LIFETIME PENALTY OF CORRELATED CLIMATE FLUCTUATIONS

1. Statement

A package corrodes at the Peck rate

r = A · RHⁿ · exp(−Eₐ/kT),

where RH is the relative humidity as a fraction, T the absolute temperature, n > 0 the humidity exponent, Eₐ > 0 the activation energy and k the Boltzmann constant. The rate r is the reciprocal of the life in a constant climate. Write

h = ln RH,  u = 1/T,  b = Eₐ/k.

Let h and u be jointly Gaussian with means h₀ and u₀, variances sₕ² and sᵤ², and covariance cₕᵤ = E[(h − h₀)(u − u₀)], where E[·] denotes the mean. Let r₀ be the rate at h = h₀ and u = u₀. Then

E[r] / r₀ = P = exp(V/2),

V = n²sₕ² + b²sᵤ² − 2nb·cₕᵤ.

V is the variance of ln r. Hence P ≥ 1, with equality when V = 0.

The reference climate has the humidity exp(h₀), which is the geometric mean of RH, and the temperature 1/u₀, which is the harmonic mean of T.

P is also a ratio of lifetimes under two further premises. Damage accumulates as the time integral of r and causes failure when it reaches 1, and the time average of r over the service life equals E[r]. The life is then 1/E[r], while the constant reference climate gives 1/r₀. The life in the fluctuating climate is therefore the reference life divided by P.

2. Sign of the covariance in a desert climate

Consider a roadside controller whose package sees hot dry days and cold moist nights. On a hot dry day both u and h lie below their means. On a cold moist night both lie above them. The product (h − h₀)(u − u₀) is positive in both cases, so a climate made up of such states has cₕᵤ > 0.

The covariance term then lowers V. The heat of the day raises the rate while the dryness lowers it, and at night the two influences change places. In a climate with hot moist and cold dry states cₕᵤ is negative, and the same term raises V.

With the correlation coefficient ρ = cₕᵤ/(sₕsᵤ), the variance can be written

V = (nsₕ − bsᵤ)² + 2nb·sₕsᵤ(1 − ρ).

Both terms vanish when ρ = 1 and nsₕ = bsᵤ. Humidity and temperature then compensate each other at every instant, and the fluctuating climate carries no penalty.

3. First derivation: two independent normal variables

This route builds the climate from independent parts and integrates over each of them.

Step 1. A jointly Gaussian pair has the same distribution as

h = h₀ + sₕz₁,
u = u₀ + sᵤ[ρz₁ + √(1 − ρ²)·z₂],

where z₁ and z₂ are independent normal variables of mean 0 and variance 1. These expressions have the required means and variances, and their covariance is ρsₕsᵤ = cₕᵤ. If sₕ or sᵤ is zero, the covariance is zero and ρ may be set to 0.

Step 2. The logarithm of the Peck law gives

ln(r/r₀) = n(h − h₀) − b(u − u₀).

Inserting the expressions of step 1 turns this into

ln(r/r₀) = a₁z₁ + a₂z₂,
a₁ = nsₕ − bρsᵤ,
a₂ = −bsᵤ√(1 − ρ²).

Step 3. Since z₁ and z₂ are independent, the mean of the product is the product of the means:

E[r]/r₀ = E[exp(a₁z₁)] · E[exp(a₂z₂)].

Step 4. Each factor is an integral over the normal density,

E[exp(az)] = (1/√(2π)) ∫ exp(az − z²/2) dz,

taken from −∞ to ∞. Completing the square gives

az − z²/2 = a²/2 − (z − a)²/2.

The factor exp(a²/2) leaves the integral. What remains is the integral of a normal density centred at a, which equals 1. Thus E[exp(az)] = exp(a²/2).

Step 5. The product of the two factors is exp[(a₁² + a₂²)/2], and

a₁² + a₂² = n²sₕ² − 2nbρsₕsᵤ + b²ρ²sᵤ² + b²sᵤ²(1 − ρ²)
= n²sₕ² + b²sᵤ² − 2nb·cₕᵤ
= V.

This proves E[r]/r₀ = exp(V/2).

4. Second derivation: repeated halving of the variance

This route completes no square. It uses the rotational symmetry of two independent Gaussian variables and the first two moments.

Step 1. Put Y = ln(r/r₀) = n(h − h₀) − b(u − u₀). A linear combination of jointly Gaussian variables is Gaussian, so Y is Gaussian. Its mean is 0. Its variance is the mean of

n²(h − h₀)² + b²(u − u₀)² − 2nb(h − h₀)(u − u₀),

which is V. If V = 0, then Y = 0 with probability 1 and E[r]/r₀ = 1, as stated. Let V > 0 from here on.

Step 2. Let Y′ be an independent copy of Y. The joint density of the two is proportional to exp[−(y²/V + y′²/V)/2]. It depends on y and y′ through y² + y′² alone, so it is unchanged by a rotation of the axes. The variable (Y + Y′)/√2 is a coordinate along a rotated axis. It therefore has the same distribution as Y.

Step 3. Define M(s) = E[exp(sY)] for real s. This mean is finite, because the Gaussian density falls faster than exp(s|y|) grows. From step 2 and the independence of Y and Y′,

M(s) = E[exp(s(Y + Y′)/√2)] = [M(s/√2)]².

Applying this relation i times at s = 1 gives

M(1) = [M(εᵢ)]^N,  N = 2ⁱ,  εᵢ = 1/√N.

Step 4. For s in any bounded interval, the functions |y|ʲ exp(|sy|) with j = 0, 1, 2, 3 have a common integrable bound with respect to the Gaussian density. Differentiation under the integral is therefore permitted, and

M(0) = 1,  M′(0) = E[Y] = 0,  M″(0) = E[Y²] = V.

Taylor's theorem then gives ln M(ε) = Vε²/2 + o(ε²) as ε → 0.

Step 5. The logarithm of the relation in step 3 is

ln M(1) = N·ln M(1/√N) = N·[(V/2)/N + o(1/N)] = V/2 + o(1).

The left side does not depend on i. Letting i → ∞ yields ln M(1) = V/2. Since M(1) = E[exp(Y)] = E[r]/r₀, the result is proved a second time.

5. What each route assumes

Both routes assume the Peck law with constant A, n and Eₐ over the whole range of the distribution, and a rate that follows the instantaneous values of RH and T at the package. Neither uses the order in which the climate states occur. That order enters through the lifetime premises of section 1.

The first route assumes that h and u are jointly Gaussian, because it represents the pair by two independent normal variables. In return it shows which climate states supply the mean rate, as section 7 works out.

The second route needs less. After its first step it uses the Gaussian distribution of the single combination Y, with mean 0 and variance V. The result therefore holds for any pair h, u for which Y has that distribution, even if the pair is not jointly Gaussian.

The Gaussian shape matters in both. Suppose instead that ln r takes the two values ln r₀ ± √V for equal times, as in a schematic climate with one day state and one night state. The variance of ln r is again V, but the mean rate is r₀·cosh √V. The two series are

cosh √V = Σ Vʲ/(2j)!,
exp(V/2) = Σ Vʲ/(2ʲj!),

with j running from 0. Since (2j)! equals 2ʲj! times the product of the odd numbers up to 2j − 1, no term of the first series exceeds its partner in the second. For V > 0 the two-state climate therefore has the smaller penalty.

6. Worked model climate

All parameters in this section are assumed and describe a model controller. They are n = 3, Eₐ = 0.8 eV, a geometric mean humidity of 0.2, a harmonic mean temperature of 300 K, sₕ = 0.5, sᵤ = 1.1 × 10⁻⁴ K⁻¹ and ρ = 0.8. Since dT = −T²du, this sᵤ corresponds to first order to a temperature spread of 9.9 K.

The two dimensionless spreads are nsₕ = 1.50 and bsᵤ = 1.02. They give:

Hot dry and cold moist, ρ = 0.8: V = 0.842, P = 1.52, life / reference life = 0.656
Uncorrelated, ρ = 0: V = 3.29, P = 5.19, life / reference life = 0.193
Hot moist and cold dry, ρ = −0.8: V = 5.74, P = 17.7, life / reference life = 0.0566

The three climates share the same means and the same spreads. Their lifetimes differ through the covariance alone.

Multiplying a separate humidity factor exp(n²sₕ²/2) by a separate temperature factor exp(b²sᵤ²/2) reproduces the uncorrelated case. For the desert model this product is too large by the factor exp(nb·cₕᵤ) = 3.41.

The two-state climate of section 5, with the V of the desert model, has a penalty of 1.45 in place of 1.52.

A constant climate with the same mean rate follows by equating its Peck rate to P·r₀. At the temperature 1/u₀ the humidity must be exp(h₀)·P^(1/n), which is 0.230 in the model. At the humidity exp(h₀) the temperature must satisfy 1/T = u₀ − (V/2)/b, which gives 304.1 K.

7. Climate states that supply the mean rate

A Gaussian h gives some probability to RH > 1, and a Gaussian u gives some to u ≤ 0. In both regions the formula continues the Peck law formally. The first derivation shows how much these regions contribute.

Weighting each state by r/E[r] multiplies the density of z₁ by exp(a₁z₁ − a₁²/2). By the completed square, the weighted z₁ is normal with mean a₁ and variance 1. The same holds for z₂ with mean a₂. The weighted climate is therefore Gaussian with unchanged variances and covariance, and with the shifted means

h₀ + nsₕ² − b·cₕᵤ,
u₀ + n·cₕᵤ − b·sᵤ².

The share of E[r] supplied by states with RH > 1 is the weighted probability of h > 0:

w = ½ erfc[−(h₀ + nsₕ² − b·cₕᵤ)/(√2·sₕ)].

In the model climate w = 0.0056, while the unweighted probability of RH > 1 is 6.4 × 10⁻⁴. The weighted mean of u lies 30.5 standard deviations above u = 0.

8. Consequences for design calculations

Choice of reference humidity. Setting n = 1 and b = 0 in the result gives the arithmetic mean E[RH] = exp(h₀ + sₕ²/2). A rate evaluated at E[RH] and u₀ is therefore r₀·exp(nsₕ²/2). Relative to that rate, the mean rate is larger by the factor

exp[(V − nsₕ²)/2],

which is 1.05 in the model climate. This factor drops below 1 when V < nsₕ². A penalty factor must therefore be quoted together with the mean to which it refers.

Steadier temperature. Suppose the temperature fluctuation is removed while u₀ and the distribution of RH at the package are held fixed. V changes from n²sₕ² + b²sᵤ² − 2nb·cₕᵤ to n²sₕ². The penalty rises if bsᵤ < 2ρnsₕ. The model climate meets this condition, and its penalty would rise from 1.52 to 3.08. The steady temperature no longer offsets the moist periods with cold.

Least penalty at a given humidity spread. At fixed sₕ and ρ ≥ 0, completing the square in bsᵤ gives

V = (bsᵤ − ρnsₕ)² + n²sₕ²(1 − ρ²).

The minimum lies at bsᵤ = ρnsₕ, where P = exp[n²sₕ²(1 − ρ²)/2]. For the model values of n, sₕ and ρ this is 1.50.

The life in the fluctuating climate passes through a maximum as bsᵤ grows when ρ is positive. The plot shows this life relative to the reference life, 1/P, against bsᵤ for four values of ρ at fixed nsₕ = 1.50, with a vertical line at the model value bsᵤ = 1.02. At ρ = 1 the maximum reaches the reference life itself, while for ρ = 0 and ρ = −0.8 any temperature fluctuation shortens the life further.

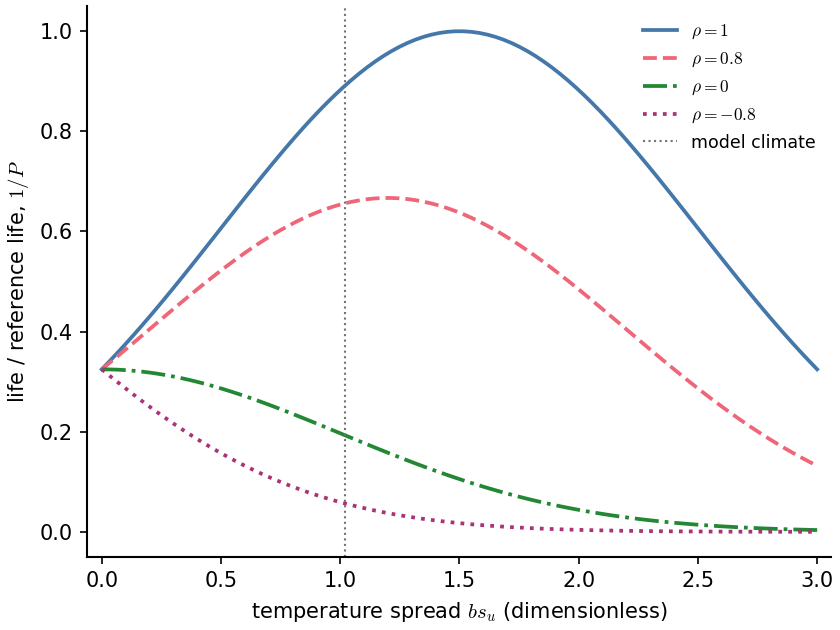

Use of a climate record. For equally spaced readings of RH and T, form y = n·ln RH − b/T for each reading. The variance of y equals V computed from the sample variances and covariance of h and u, provided that all are formed with the same divisor. The covariance is then included without a separate calculation. The mean of exp(y), divided by exp of the mean of y, gives the penalty of the record itself without the Gaussian premise.